Dear colleague,

In a conductor whose carriers are coupled antiferromagnetically to local moments, an applied field can cancel the exchange field of the moments and so restore a superconducting state that a weaker field has destroyed. This is Jaccarino-Peter compensation. I derive it for you in ten problems, the last two of which apply it to a model of λ-(BETS)₂FeCl₄.

I use SI units, with e > 0 the elementary charge, μ_B the Bohr magneton and B ≥ 0 the magnitude of the uniform flux density inside the sample. The carriers have g factor 2 and form a weak-coupling BCS superconductor with isotropic singlet pairing. Its transition temperature without any pair breaking is T_c0. The carriers diffuse: with τ the elastic scattering time, ħ/τ is small against the Fermi energy and large against k_BT_c0 and against every Zeeman, orbital and spin-scattering energy below. This is the dirty limit.

The local moments are paramagnetic and independent of one another. They act on the carrier spins through their thermal average, and any further pair breaking they cause is represented by a constant energy Γ ≥ 0. I take the transition to be continuous, so that the phase boundary lies where the normal state becomes unstable in the linearised gap equation.

Problem 1. The Zeeman energy of a carrier

Quantise spins along the field and call that spin axis z. A local moment of spin S has the energy gμ_B B S_z, with g > 0. A carrier with s_z = ±1/2 has the energy 2μ_B B s_z + J s_z⟨S_z⟩, where J > 0 means antiferromagnetic coupling. Write the carrier levels as ±h and find h.

Solution. Label the levels of a moment by j = S_z + S = 0, 1, …, 2S. Their Boltzmann weights are exp(−jy), with y = gμ_B B/(k_BT), and the geometric sum of the weights is

Z = [1 − exp(−(2S + 1)y)]/[1 − exp(−y)].

The mean of j is −d ln Z/dy. The polarisation m = −⟨S_z⟩/S = 1 − ⟨j⟩/S is therefore the Brillouin function

m = 1 − (1/S){1/[exp(y) − 1] − (2S + 1)/[exp((2S + 1)y) − 1]}.   (1)

Inserting ⟨S_z⟩ = −Sm in the carrier energy gives 2s_z(μ_B B − JSm/2), so that

h = μ_B(B − mB_J),   B_J = JS/(2μ_B).   (2)

The field polarises the moments, and for J > 0 their exchange field opposes it. Dropping the last term of (1) gives the bound

0 < 1 − m < 1/{S[exp(y) − 1]}.

For y ≫ 1 the moments are thus saturated, and h = μ_B(B − B_J) vanishes at B = B_J. At B = 0 and T > 0 all levels of a moment are equally occupied, so m = 0 and h = 0.

Problem 2. The orbital energy of a pair

The exchange term acts on spin and leaves the vector potential A unchanged, so the orbital motion feels the full field B. Take a uniaxial continuum with diffusion constant D∥ along the axes x₁ and x₂ and D⊥ along x₃. The diffusion of a pair of charge −2e is described by the operator

L = (ħ/2)[D∥(Π₁² + Π₂²) + D⊥Π₃²],   Π = −i∇ + 2eA/ħ.

Find its lowest eigenvalue in an unbounded sample when the field makes an angle θ with the x₁x₂ plane.

Solution. The field B(cos θ, 0, sin θ) follows from A = Bx₂(−sin θ, 0, cos θ). Put β = 2eB/ħ and seek eigenfunctions exp(ik₁x₁ + ik₃x₃)φ(x₂). On φ the operator 2L/ħ acts as

−D∥ d²/dx₂² + D∥(k₁ − βx₂ sin θ)² + D⊥(k₃ + βx₂ cos θ)².

The last two terms form a parabola in x₂ with leading coefficient β²D′, where D′ = D∥ sin²θ + D⊥ cos²θ. Being a sum of squares, the parabola has a minimum that is not negative, and this minimum is zero for k₁ = k₃ = 0. What remains is a harmonic oscillator with the ground state φ = exp[−x₂²/(2ℓ²)].

The terms in x₂² cancel for ℓ² = (1/β)√(D∥/D′), and the eigenvalue of L is then ħD∥/(2ℓ²). This equals

ε₀ = eDB,   D = √[D∥(D∥ sin²θ + D⊥ cos²θ)].   (3)

For a field in the plane D = √(D∥D⊥), and for a field along x₃ it is D∥.

Problem 3. What spin-orbit scattering does to a pair

Define τ_so as follows. At the rate 1/τ_so a carrier undergoes a collision that acts on its spin with the matrix U = i u·σ, where σ stands for the Pauli matrices and u is a unit vector distributed uniformly over directions. The partner in the time-reversed orbit is acted on by the time-reversed matrix. Find the decay rates of the singlet and triplet pair amplitudes.

Solution. The time reverse of U is σ_y U* σ_y = U, so both partners are acted on by the same matrix. Write the pair amplitude as the spin matrix F = (f_s + f·σ)σ_y, with singlet part f_s and triplet vector f. A collision turns F into UFUᵀ. Since σ_y Uᵀ = U†σ_y, we have

UFUᵀ = U(f_s + f·σ)U†σ_y.

The singlet part is unchanged because U is unitary. For the triplet part the algebra of the Pauli matrices gives

(u·σ)(f·σ)(u·σ) = [2(u·f)u − f]·σ.

The average of (u·f)u over directions is f/3, so a collision replaces f on average by −f/3. The mean loss per collision is 4f/3, and the triplet decays at the rate 4/(3τ_so).

A decay rate enters the pair equations multiplied by ħ/2, as the diffusion rate does in L. The singlet therefore receives no damping from these collisions, and the triplet receives the damping energy

b = 2ħ/(3τ_so).   (4)

Problem 4. The linearised gap equation

Let ω_n = (2n + 1)πk_BT, with n = 0, 1, 2, …, be the Matsubara energies, and let f_t be the z component of f. Without spin scattering, the two antiparallel pairings f_s ± f_t obey the linearised Usadel equation

(ω_n + L ± ih)(f_s ± f_t) = Δ,

where Δ is the pair potential. The BCS self-consistency condition is Δ = 2πk_BT N₀V Σ f_s, with coupling constant N₀V and a sum over n that is cut off far above all pair-breaking energies. Add the damping b to the triplet, add Γ to both amplitudes, and find the condition for the transition.

Solution. Take Δ proportional to an eigenfunction of L with eigenvalue ε, and abbreviate x = ω_n + ε + Γ. Half the sum and half the difference of the two Usadel equations, with the damping added, read

x f_s + ih f_t = Δ,
(x + b)f_t + ih f_s = 0.

The second equation gives f_t = −ih f_s/(x + b): the Zeeman energy converts singlet into triplet, which then decays. Substitution in the first gives f_s = K_nΔ, with

K_n = 1/[x + h²/(x + b)].   (5)

The denominator has the derivative 1 − h²/(x + b)² with respect to x, which is positive for |h| < b. In that range every K_n is largest for the lowest eigenvalue, so the mode of Problem 2 is the first to become unstable. From here on I put

x = ω_n + a,   a = eDB + Γ.

The normal state is unstable when 2πk_BT Σ K_n exceeds 1/(N₀V). The definition of T_c0 eliminates the coupling constant through the BCS relation 1/(N₀V) = ln(T/T_c0) + 2πk_BT Σ 1/ω_n. The difference of the two sums converges, so the cutoff can be sent to infinity, and the boundary is

ln(T_c0/T) = 2πk_BT Σ (1/ω_n − K_n).   (6)

The sample is superconducting where the left side is the larger.

Problem 5. The limit of strong spin-orbit scattering

Carry out the sum in (6) for 2|h| < b. Then take b large at fixed h²/b, a and T.

Solution. The series for the digamma function ψ gives

Φ(α) ≡ 2πk_BT Σ [1/ω_n − 1/(ω_n + α)] = ψ(1/2 + α/(2πk_BT)) − ψ(1/2).

To bring K_n into this form, factorise x² + bx + h² = (x + p)(x + q), with

p = [b − √(b² − 4h²)]/2,   q = [b + √(b² − 4h²)]/2.

Since p + q = b, equation (5) splits into partial fractions:

K_n = (x + b)/[(x + p)(x + q)] = [q/(x + p) − p/(x + q)]/(q − p).

The weights q/(q − p) and −p/(q − p) add up to one, so the term 1/ω_n in (6) can be shared between them. The sum is [qΦ(a + p) − pΦ(a + q)]/(q − p), which I rearrange as

ln(T_c0/T) = Φ(a + p) − [p/(q − p)][Φ(a + q) − Φ(a + p)].   (7)

Now let b grow with h²/b fixed. Then p tends to h²/b and q/b tends to one. The factor p/(q − p) falls as 1/b, while the bracket it multiplies grows logarithmically with b, so their product tends to zero. With b from (4), what remains is the Abrikosov-Gor'kov equation

ln(T_c0/T) = Φ(α),   α = eDB + 3τ_so h²/(2ħ) + Γ.   (8)

In this limit, which requires |h|, a and k_BT to be small against b, the three pair-breaking energies add. The spin term is quadratic in h and proportional to τ_so, so faster spin-orbit scattering weakens it.

Equation (8) amounts to replacing h²/(x + b) in (5) by h²/b. For h ≠ 0 this replacement lowers every K_n. Every point that is superconducting according to (8) is therefore superconducting according to (7) as well.

Problem 6. The critical pair-breaking energy

Show that (8) defines one critical value α_c(T) for each T < T_c0, that this value falls as T rises, and find it at both ends of the temperature range.

Solution. Each term of the series for Φ increases with α. Also Φ(0) = 0, and Φ grows without bound. Hence (8) has one root α_c(T), and the sample is superconducting for α < α_c(T).

Put ξ = α/(2πk_BT). At fixed α the derivative of ln T + Φ with respect to ln T is 1 − ξψ′(1/2 + ξ). Here

ψ′(1/2 + ξ) = Σ 1/(n + 1/2 + ξ)².

The function 1/(v + ξ)² is convex in v, so its value at v = n + 1/2 is less than its integral from n to n + 1. Adding these integrals gives ψ′(1/2 + ξ) < 1/ξ. Thus ln T + Φ increases with both T and α, and along the boundary α_c must fall as T rises.

For T → 0 the argument ξ is large and ψ(1/2 + ξ) approaches ln ξ. With ψ(1/2) = −γ − 2 ln 2, where γ is Euler's constant, Φ approaches ln[2 exp(γ)α/(πk_BT)]. The temperature cancels from (8), leaving

α₀ ≡ α_c(0) = πk_BT_c0/[2 exp(γ)] = 0.882 k_BT_c0.   (9)

Near T_c0 the argument ξ is small, and ψ′(1/2) = π²/2 gives Φ = πα/(4k_BT) to first order. To that order α_c = (4/π)k_B(T_c0 − T).

Problem 7. The dome

Take the moments as saturated and Γ < α₀. Find the superconducting range of fields, its centre, and the conditions under which it exists and is detached from zero field.

Solution. With m = 1, equations (2) and (8) give the phase boundary

eDB + 3τ_so μ_B²(B − B_J)²/(2ħ) + Γ = α_c(T).   (10)

Write κ = 3τ_so μ_B²/(2ħ) and complete the square on the left side:

α(B) = α_min + κ(B − B*)²,   (11)

where

B* = B_J − δ,
δ = eD/(2κ) = ħeD/(3τ_so μ_B²),
α_min = Γ + eD(B_J − δ/2).

The condition α(B) < α_c(T) holds between the two fields

B± = B* ± w,   w = √{[α_c(T) − α_min]/κ}.   (12)

By Problem 6 the half-width w shrinks as T rises. It vanishes at the temperature T_max for which α_c(T_max) = α_min. The superconducting region is therefore a dome, symmetric about the same field B* at every temperature.

The centre lies below B_J for the following reason. On lowering the field from B_J, the orbital term decreases in first order while the spin term increases in second order. The two changes balance in slope at a distance δ.

To state the conditions at T → 0, I define two fields:

B_orb = (α₀ − Γ)/(eD),   B_p = √[(α₀ − Γ)/κ].

B_orb is the critical field that the orbital term and Γ would give without the spin term. B_p is the largest |B − B_J| that the spin term and Γ would allow without the orbital term. In terms of these fields δ = B_p²/(2B_orb), and at T = 0 equation (12) becomes

w² = 2δ(B_orb − B_J + δ/2) = B*² − (B_J² − B_p²).   (13)

The two edges are real and distinct when w² > 0. They are both positive when, in addition, their sum 2B* and their product B_J² − B_p² are positive. The necessary and sufficient conditions for a dome detached from zero field at T → 0 are therefore

B_orb > B_J − δ/2,   δ < B_J,   B_p < B_J.   (14)

The last of these says that the uncompensated exchange field is strong enough to destroy superconductivity, so that the dome is induced by the applied field.

A simpler sufficient condition is B_p < B_J < B_orb. It implies the first and third conditions directly, and the second through δ = B_p²/(2B_orb) < B_J/2. The inequality B_orb > B_J also says that the compensation field itself lies inside the dome, since α(B_J) = eDB_J + Γ. The relative shift of the centre is δ/B_J = B_p²/(2B_orb B_J), so the centre lies just below B_J when B_p² ≪ B_orb B_J.

For ferromagnetic coupling B_J is negative. The left side of (10) then increases with B at all B > 0, and no dome forms.

Problem 8. Reading the parameters from the edges

Suppose you have found both edges of the dome at two temperatures T₁ and T₂ at which (10) holds, and that you know T_c0 and Γ. Determine τ_so, B_J and D.

Solution. The two values of α_c follow from (8). Let w₁ and w₂ be the two half-widths. Squaring (12) and subtracting removes α_min:

κ = [α_c(T₁) − α_c(T₂)]/(w₁² − w₂²).

This fixes τ_so = 2ħκ/(3μ_B²). Next, (10) is a quadratic equation in B, and the product of its roots is B₊B₋ = B_J² − [α_c(T) − Γ]/κ. At either temperature, therefore,

B_J = √{B₊B₋ + [α_c(T) − Γ]/κ}.   (15)

The midpoint of the edges gives B*, hence δ = B_J − B* and D = 2κδ/e. If you identified the midpoint with B_J, you would underestimate the exchange field by δ. The equality of the midpoints at the two temperatures gives you a test of (10) that needs none of the parameters.

Problem 9. A model of λ-(BETS)₂FeCl₄

Take B_J = 33 T as the given value for this setting. All other parameters are assumed, and the results belong to the model so defined. I assume moments with S = 2.5 and g = 2, together with

T_c0 = 5 K,
τ_so = 0.1 ps,
Γ = 0.02 meV,
D∥ = 0.4 cm²/s,
D⊥ = 0.004 cm²/s.

The field lies in the plane, θ = 0.

(a) In the large-b limit (10), decide whether there is a detached dome and find its centre, height and edges.
(b) Check the saturation of the moments, and compare the edges at 2 K with those from (7).
(c) Examine low fields at that temperature.

Solution. (a) By (2) the given B_J corresponds to J = 1.53 meV. Equations (3), (4) and (9) give D = 0.040 cm²/s, b = 4.39 meV and α₀ = 0.380 meV. The coefficient of the spin term is κ = 7.64 × 10⁻⁴ meV/T².

The two characteristic fields are B_p = 21.7 T and B_orb = 90.0 T. They satisfy B_p < B_J < B_orb, so the model has a detached dome.

The shift is δ = 2.62 T, or 7.9 percent of B_J, and the centre lies at B* = 30.4 T. There the pair-breaking energy takes its minimum α_min = 0.147 meV, for which (8) gives T_max = 3.59 K. Solving (8) for α_c and inserting it in (12) gives the edges:

T → 0: α_c = 0.380 meV, B₋ = 12.9 T, B₊ = 47.9 T
T = 1 K: α_c = 0.352 meV, B₋ = 14.0 T, B₊ = 46.8 T
T = 2 K: α_c = 0.287 meV, B₋ = 16.8 T, B₊ = 44.0 T
T = 3 K: α_c = 0.203 meV, B₋ = 21.8 T, B₊ = 39.0 T

For comparison, set B_J = 0 in (10) and keep the other parameters. The critical field at T = 0 is then √(B_p² + δ²) − δ = 19.3 T, which is below B*. The top of the dome thus stands at a field where the same conductor without exchange coupling is normal at every temperature.

(b) Among the edges listed for T > 0 the smallest value of y is 9.76. The bound of Problem 1 then shows that the exchange field mB_J differs from B_J by less than 7.6 × 10⁻⁴ T at all of them.

On the dome |h| is largest at the lower edge for T → 0, where |h|/b = 0.27. The condition 2|h| < b of equation (7) is therefore met. Solving (7) at 2 K with the finite b of the model gives edges at 14.1 T and 45.2 T, against 16.8 T and 44.0 T from (10). The range for finite b contains the range for the limit, as Problem 5 requires.

Solving (7) and (10) for the temperature at each field, with saturated moments and θ = 0, extends this comparison to the whole dome; the plot leaves out the lowest fields, which are treated in (c). The dome of (10) is symmetric about B* = 30.4 T, just below B_J = 33 T, while the finite b = 4.39 meV widens it mainly on the low-field side and hardly changes its height. The third curve shows you the same conductor without exchange coupling, whose superconductivity ends at 19.3 T according to (10).

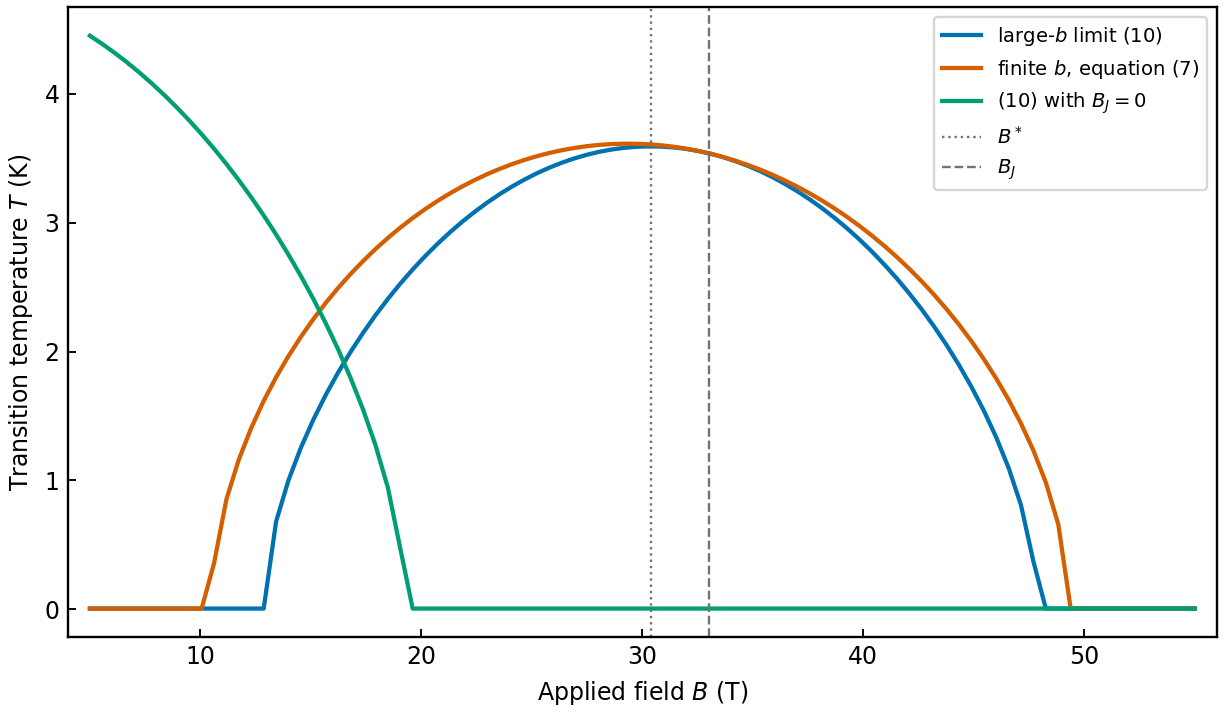

(c) At low field the moments are not saturated, and (8) must be used with the full m of (1) in h. At B = 0 we have α = Γ, which is less than α_c at 2 K, so the model is superconducting. As the field polarises the moments, the exchange field grows, and α reaches α_c at B = 0.92 T.

At B = 3 T the polarisation is m = 0.938 and α = 0.629 meV, which exceeds α_c. Equation (7) also puts this point in the normal state. The dome is thus separated from the low-field superconducting region by a normal interval. On raising the field at this temperature you would see the model lose superconductivity, regain it at B₋ and lose it again at B₊.

Problem 10. Tilting the field

In the same model, turn the field out of the plane. Using (10), find the angle at which the dome disappears and the field at which it does so.

Solution. The spin term does not depend on θ, while D rises with θ according to (3), because D∥ > D⊥. At every B > 0 the pair-breaking energy therefore rises, and the dome shrinks. Its centre moves down, since δ is proportional to D.

The last point of the dome vanishes at T = 0 when w = 0. By (13) this happens when the centre has reached

B* = √(B_J² − B_p²) = 24.9 T.

The shift is then δ = 8.15 T, which corresponds to the diffusion constant D_c = 2κδ/e = 0.124 cm²/s. Solving (3) for the angle gives

sin²θ_c = (D_c² − D∥D⊥)/[D∥(D∥ − D⊥)],

so that θ_c = 17.2°.

The same formula with (α₀ − Γ)/(eB_J) in place of D_c gives the angle at which B_orb falls to B_J, namely 14.8°. Between these two angles the dome survives by the first condition of (14) and lies wholly below B_J.

With B_J = 33 T, the model in the large-b limit (10) therefore gives you field-induced superconductivity centred at 30.4 T and reaching 3.59 K when the field lies in the plane. As you tilt the field, this dome shrinks and its top moves to lower fields and temperatures. In the same limit the dome closes at 24.9 T when the tilt reaches 17.2°.